Student: You claim that the voltage across a closed relay contact fixes the temperature of its hottest point, whatever the shape of the spot where the two metals touch. At a given voltage a wide spot carries more current than a narrow one and dissipates more power. Why should it not run hotter?

Lecturer: Because it also conducts more heat away, and I shall prove that the two effects cancel. The result is Tₘ² = T₀² + V²/(4L), where Tₘ is the highest temperature in the contact, T₀ the temperature of its two terminals, V the voltage between them and L the Lorenz number. All temperatures are absolute. The proof rests on four premises.

Premise 1 concerns the body. The two contact members touch in one or several spots and together form one bounded, connected conductor Ω. Its shape is fixed and its state is steady. The electric potential φ and the temperature T are continuous throughout, so there is no film or other interface resistance at the spots. The fields are regular enough for the divergence theorem to apply.

Premise 2 is diffusive transport. At each point the current density j and the heat flux q follow the laws of Ohm and Fourier,

j = −σ∇φ,   q = −κ∇T.   (1)

The electrical conductivity σ and the thermal conductivity κ are positive scalars that may depend on position and on temperature. Thermoelectric terms are set to zero.

Student: The spot in a micromechanical switch may be very small. Are those local laws meant for a spot of any size?

Lecturer: They presuppose that the electrons relax their momentum and energy over distances short compared with the spot, so that each point has its own temperature. That belongs to premise 2, and "whatever the shape" means any shape for which it holds.

Premise 3 fixes the boundary. Two parts of the surface, A and B, are the terminals. Terminal A is held at φ = +V/2 and terminal B at φ = −V/2, with V > 0, and both are held at the temperature T₀. The rest of the surface passes neither current nor heat. All the heat therefore leaves through the metal, and none by radiation or through a surrounding gas.

Premise 4 says that the ratio of the conductivities is one function of temperature throughout the body, κ/σ = g(T). The Wiedemann-Franz law is the case

κ/σ = g(T) = LT,   (2)

with constant L. For a degenerate electron gas that carries all the heat, and whose conductivities are limited by elastic scattering, L takes the Sommerfeld value

L₀ = (π²/3)(kB/e)²,   (3)

where kB is Boltzmann's constant and e the elementary charge. I shall keep g general until the last step.

Student: But σ depends on the temperature, the temperature on the heating, and the heating on σ. How can you solve a coupled nonlinear problem in a region whose shape you haven't told me?

Lecturer: I don't need φ and T as functions of position. I need the relation between them, and that follows from the conservation laws. In a steady state no charge accumulates, and the heat flowing out of a volume element equals the Joule heat produced in it:

∇·j = 0,   ∇·q = −j·∇φ = σ|∇φ|².   (4)

Now form the total energy flux w = q + φj, which is the heat flux plus the electrical energy carried by the current. The product rule and (4) give

∇·w = ∇·q + j·∇φ + φ∇·j = 0.   (5)

The Joule heat has dropped out, because what the heat flux gains the electrical flux loses.

Student: Your w changes if I move the zero of the potential. Can a conclusion drawn from it be trusted?

Lecturer: Adding a constant to φ adds a constant multiple of j to w, and j has no divergence, so (5) holds for any choice of zero. I put the zero midway between the terminal potentials because φ² then has the same value on both terminals.

Next I write w in terms of a single gradient. Define

G(T) = ∫ g(T′) dT′, taken from T₀ to T.   (6)

By the chain rule ∇G = g∇T, and by premise 4 the heat flux is q = −σg∇T = −σ∇G. The electrical part is φj = −σφ∇φ = −σ∇(φ²/2). Their sum is

w = −σ∇u,   with u = G(T) + φ²/2,   (7)

and (5) becomes

∇·(σ∇u) = 0.   (8)

On both terminals G = 0 and φ²/2 = V²/8, so u = V²/8 on both. On the rest of the surface the normal components of j and q vanish, so that of σ∇u vanishes too.

Student: I can see that the constant u = V²/8 satisfies all of that. But a nonlinear problem may have several solutions, and you have merely guessed one.

Lecturer: Then take any steady state whatever. In that state σ is some positive function of position, and positivity is all I shall use. Put v = u − V²/8. By (8) and the product rule, ∇·(vσ∇v) = σ|∇v|². Integrate over the body and apply the divergence theorem, with n the outward normal:

∫ σ|∇v|² dΩ = ∮ vσ (n·∇v) dS.   (9)

On the terminals v = 0, and on the rest of the surface σ n·∇v = 0, so the right side vanishes. If the conductivities jump at a spot, apply the theorem to each member separately. The two extra surface terms cancel, because v and the normal component of w are continuous there.

The integrand on the left is nowhere negative and its integral is zero, so ∇v = 0 throughout. The body is connected, so v is one constant, and its value on the terminals makes that constant zero. Hence every steady state obeys

G(T) = V²/8 − φ²/2.   (10)

Student: That ties T to φ, but you still have to show where the maximum is, and that it is reached.

Lecturer: Since g is positive, G increases strictly with T. Equation (10) thus assigns one temperature to each potential, which means that every equipotential surface is an isotherm. The right side is largest at φ = 0. That value is reached, because φ runs continuously from +V/2 to −V/2 along any path from A to B. The hottest points therefore form the surface φ = 0, where G(Tₘ) = V²/8, or

V² = 8 ∫ g(T) dT, taken from T₀ to Tₘ.   (11)

Now insert the Wiedemann-Franz law (2). The integral (6) becomes G = L(T² − T₀²)/2, and (10) gives the temperature at every potential,

T² = T₀² + (V²/4 − φ²)/L.   (12)

At φ = 0 this is the promised result,

Tₘ² = T₀² + V²/(4L).   (13)

Neither the shape of the body nor the separate values of σ and κ appear in it.

Student: I should like to see that come out of a calculation that doesn't use your function u.

Lecturer: Take a uniform bar from x = −ℓ to x = ℓ, with insulated sides, constant κ and a current density of magnitude J. By (2) its resistivity is 1/σ = LT/κ. The heat balance in (4) reads κ d²T/dx² + J²LT/κ = 0, that is,

d²T/dx² = −k²T,   with k = J√L/κ.

The solution with equal end temperatures is T = Tₘ cos kx, where kℓ < π/2 keeps T positive. At the ends T₀ = Tₘ cos kℓ. The voltage is the integral of J/σ along the bar:

V = (JL/κ)(2/k)Tₘ sin kℓ = 2√L Tₘ sin kℓ.

So Tₘ cos kℓ = T₀ and Tₘ sin kℓ = V/(2√L). Squaring and adding removes the length and the current, and leaves (13).

Student: Your bar is symmetric. In a relay a small bump may press on a broad flat electrode. Surely the broad side takes most of the heat and spoils the result.

Lecturer: The proof used no mirror symmetry, and it also tells us how the heat divides. Since u is constant, (7) gives w = 0, or

q = −φj.   (14)

No heat crosses the hottest surface, where φ = 0. At A the potential is +V/2 and the total current I enters, so by (14) the heat leaving there is IV/2. At B the potential is −V/2 and the current I leaves, so the heat leaving is again IV/2. Each terminal takes half the power, however unequal the two members are. The geometry decides where the surface φ = 0 lies, but it does not change the temperature of that surface. The members may even be different metals, provided that they share the same L and satisfy the other premises.

Student: Then in what sense must the contact be symmetric?

Lecturer: Both sides must have the same g(T), and both terminals the same temperature. To see what the second condition does, keep (2) but hold A at T₁ and B at T₂. The potential itself satisfies ∇·(σ∇φ) = 0, with no flux through the insulated surface. So for any constants a and b, the function v = LT²/2 + φ²/2 − a − bφ satisfies (8) and has no flux there either. Choose a and b to make v vanish on both terminals. The argument of (9) again gives v = 0, and therefore

T² = (T₁² + T₂²)/2 + (T₁² − T₂²)φ/V + (V²/4 − φ²)/L.   (15)

The derivative with respect to φ vanishes at φ = (L/2)(T₁² − T₂²)/V. This potential occurs in the body if V² ≥ L|T₁² − T₂²|, and inserting it in (15) gives

Tₘ² = (T₁² + T₂²)/2 + V²/(4L) + (L/4)(T₁² − T₂²)²/V².   (16)

At smaller voltages the warmer terminal is the hottest place. For T₁ = T₂ = T₀ equation (16) reduces to (13), and I return to that case now.

Student: The size of the spot must show up somewhere. Where has it gone?

Lecturer: Into the current. Let both members be one homogeneous metal, so that σ depends on position through T alone. By (12), σ is then an even function of φ. Define ψ as the integral of σ dφ from 0 to φ. It is odd and increasing in φ, and j = −∇ψ, so charge conservation becomes Laplace's equation, ∇²ψ = 0.

Let χ be the solution of Laplace's equation that equals +1/2 on A and −1/2 on B and has no normal derivative on the rest of the surface. It is unique, by the argument of (9) applied to the difference of two solutions, and it is fixed by the geometry. Then ψ = χΔψ, where Δψ is the integral of σ dφ from −V/2 to V/2. The current is I = ΛΔψ, where Λ, the integral of n·∇χ over A, is a length fixed by the geometry.

As V tends to zero, σ tends to its value σ₀ at T₀, so the cold resistance is R₀ = 1/(σ₀Λ). Eliminating Λ gives

I = (1/R₀) ∫ (σ/σ₀) dφ, taken from −V/2 to V/2.   (17)

The whole geometry sits in R₀. At a given voltage, halving R₀ doubles the current, the power and the heat carried to each terminal, and leaves Tₘ unchanged. That is the cancellation you asked about.

If the members, together with their terminals, are also mirror images of each other, uniqueness makes χ odd under the reflection. Then χ, ψ and φ vanish on the mirror plane, and the hottest surface is the contact spot itself.

Student: Can the integral in (17) be done in closed form?

Lecturer: It can for a model metal with constant κ. There (2) gives σ/σ₀ = T₀/T, and (12) with (13) gives T = √(Tₘ² − φ²/L). The integral of dφ/T is then 2√L arcsin[V/(2√L Tₘ)]. By (13), T₀ and V/(2√L) are the legs of a right triangle with hypotenuse Tₘ, which turns the arcsine into an arctangent:

I = (2√L T₀/R₀) arctan[V/(2√L T₀)].   (18)

This current depends on the extra assumption about κ, whereas (13) does not.

Student: Joule heating goes as V², so I expected a temperature rise proportional to V². Your formula has a square root instead.

Lecturer: Factor the difference of squares in (13):

Tₘ − T₀ = V²/[4L(Tₘ + T₀)] < V²/(8LT₀).   (19)

The inequality holds because Tₘ > T₀. As V tends to zero the ratio of the two sides tends to one, and that is your quadratic law. At finite voltage it overestimates the rise, because the ratio κ/σ grows as the metal warms. In the opposite limit, V much larger than 2√L T₀, equation (13) gives Tₘ ≈ V/(2√L), which is linear in V and independent of T₀.

Student: And how does a softening voltage follow? Nothing so far says anything about mechanical strength.

Lecturer: That takes a fifth premise. The metal has a softening temperature Tsoft, at which it begins to yield under the contact load, and a higher melting temperature Tmelt. Both are treated as sharp thresholds above T₀, and both are inputs. Let Tc stand for either one. By (13), Tₘ increases strictly with V, so the hottest surface reaches Tc at one definite voltage,

Vc = 2√[L(Tc² − T₀²)].   (20)

With Tc = Tsoft this is the softening voltage Vsoft, and with Tc = Tmelt it is the melting voltage Vmelt. Below Vc every point of the body is colder than Tc. The formula holds under the five premises, with (2) valid over the whole range from T₀ to Tc. For a general g, use (11) with Tₘ = Tc.

Student: Once the metal yields, the spot can spread. Doesn't that cool the contact and invalidate your melting voltage?

Lecturer: While the shape is changing, premise 1 fails and I claim nothing. Once the contact has settled into a new shape that satisfies the premises, (13) applies again, because it holds for every such shape. At fixed voltage the hottest surface is therefore just as hot as before, and Vmelt is unchanged. At fixed current the outcome differs: in the model of (18), a smaller R₀ means a smaller V and hence a lower Tₘ.

Remember also that V is the voltage between the two terminals at T₀. If a supply drives the closed contact through a series resistor, V is the supply voltage minus the drop across that resistor. A supply voltage below Vsoft is then sufficient to keep the steady contact below its softening temperature.

Student: Then give me numbers for a copper contact starting from 77 K. With that much cooling I would expect 100 mV to warm it very little.

Lecturer: We represent the copper contact by a model with its terminals at T₀ = 77 K. I assume the Sommerfeld value (3), L = L₀ = 2.44 × 10⁻⁸ V²/K². I also assume the round thresholds Tsoft = 450 K and Tmelt = 1350 K. The results are those of this model, and are not measured properties of copper.

At V = 100 mV we have V/(2√L) = 320 K, and (13) gives Tₘ = 329 K. The hottest surface is 252 K above the terminals, though still below the softening temperature. Your quadratic law, the right side of (19), would have put it at 742 K and wrongly predicted softening. The critical voltages from (20) are

Vsoft = 139 mV,   Vmelt = 421 mV.

If we further assume constant κ and a cold resistance R₀ = 0.1 ohm, equation (18) puts the onset of softening at a current of 337 mA. The power is then 46.7 mW, and half of it goes to each terminal.

Student: What has the cooling gained, compared with terminals at 300 K?

Lecturer: With terminals at 300 K the same model softens at 105 mV and melts at 411 mV. Cooling to 77 K raises the softening voltage by 32 % and the melting voltage by 2.4 %. The second gain is smaller because T₀² is subtracted from a larger Tc² in (20). No further cooling can raise Vsoft above 2√L Tsoft = 141 mV.

Equation (13) shows why cooling gains so little at high voltage: I plot Tₘ against V on logarithmic axes, with L = L₀, for terminals at 77 K and at 300 K. Both curves approach the line V/(2√L), which is independent of T₀, so they cross Tsoft at clearly different voltages but Tmelt at almost the same one. Your quadratic law, drawn for T₀ = 77 K, follows the full result only at small voltages and then climbs far above it.

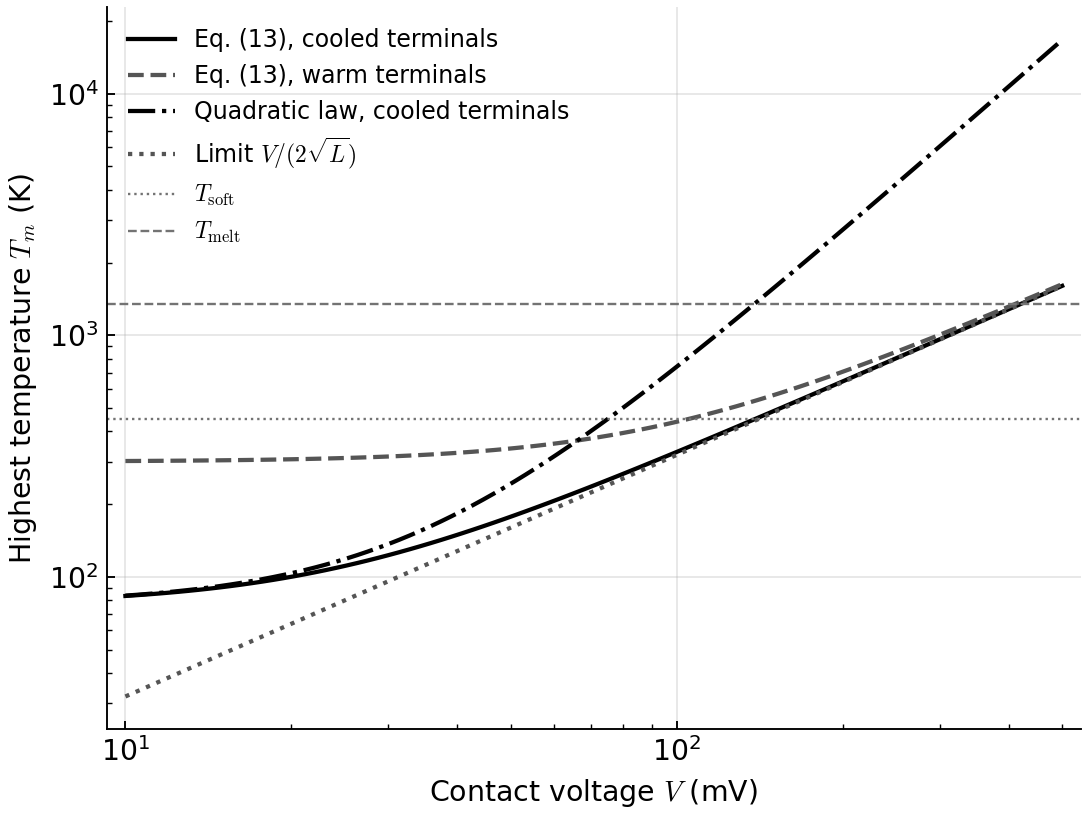

Student: I still distrust a constant L all the way up from 77 K. Suppose the ratio κ/(σT) is smaller at the cold end. How far could your voltages move?

Lecturer: Equation (11) answers that, since it needs no constant L. Let g(T)/T lie anywhere between fL₀ and L₀ below a temperature Θ, and equal L₀ above it, with T₀ < Θ < Tc. The integral in (11) is largest when g = L₀T throughout, and smallest when g = fL₀T all the way up to Θ. Integrating the two cases gives

4L₀[f(Θ² − T₀²) + Tc² − Θ²] ≤ Vc² ≤ 4L₀(Tc² − T₀²).   (21)

For the model I assume f = 0.5, and I assume that Θ equals the Debye temperature of copper, 343 K (a compiled value listed by Wikipedia). The lower bounds then lie 15 % below the softening voltage and 1.5 % below the melting voltage found with constant L. For any such g and any spot shape that satisfies the premises, the model contact starting from 77 K softens between 117 and 139 mV, and melts between 415 and 421 mV.